# Total magnetization current from a field profile

**Problem.** A diamagnetic insulator is placed in a uniform field of 10 T. Its magnetization is equivalent to a current circling the body's surface. How large is the total current $I$ around the sphere?

**Method.** Follow the axis from far below the body to far above it, and close the path at great distance, where the induced field contributes nothing. Every current ring threads this loop once, so Ampère's law gives

$$\int_{-\infty}^{\infty}(-B_{\rm ind})\,dz=\mu_0 I .$$

The current is therefore an area under a curve. The data sheet is calculated for a model cubic crystal of non-interacting electrons, with atomic-scale field variations left out. All three bodies are 2 mm long along the field.

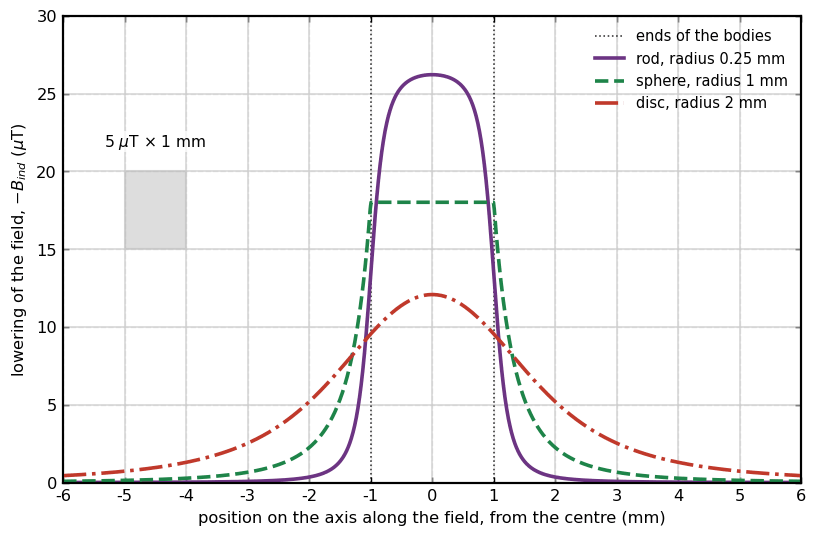

**Solution.** Read the height $h$ of the green plateau. With the sphere's radius $R=1$ mm, the area splits into two parts:

- inside the sphere: $2Rh$
- outside: the field falls as $1/z^3$, so each tail adds $\int_R^\infty h\,(R/z)^3dz=Rh/2$

The total is $3Rh$, and

$$I=\frac{3Rh}{\mu_0}\approx 43\ \text{mA}.$$

**Check by counting.** The grey rectangle is one grid box. Your $3Rh$ should amount to nearly eleven of them. Now count the boxes under the red curve: the sum is almost the same, a little short because the tails run on past the frame. The purple curve encloses this area too, in a tall, narrow shape.

The disc is eight times as wide as the rod, yet carries the same current. Magnetization $M$ is surface current per unit length, so $I=ML$ for each body, with $L=2$ mm; the radius only decides how the field spreads along the axis.

**One step further.** The same area gives the material's SI susceptibility:

$$\chi_{\rm SI}\approx-\frac{3Rh}{L\,(10\ \text{T})}\approx-2.7\times10^{-6}.$$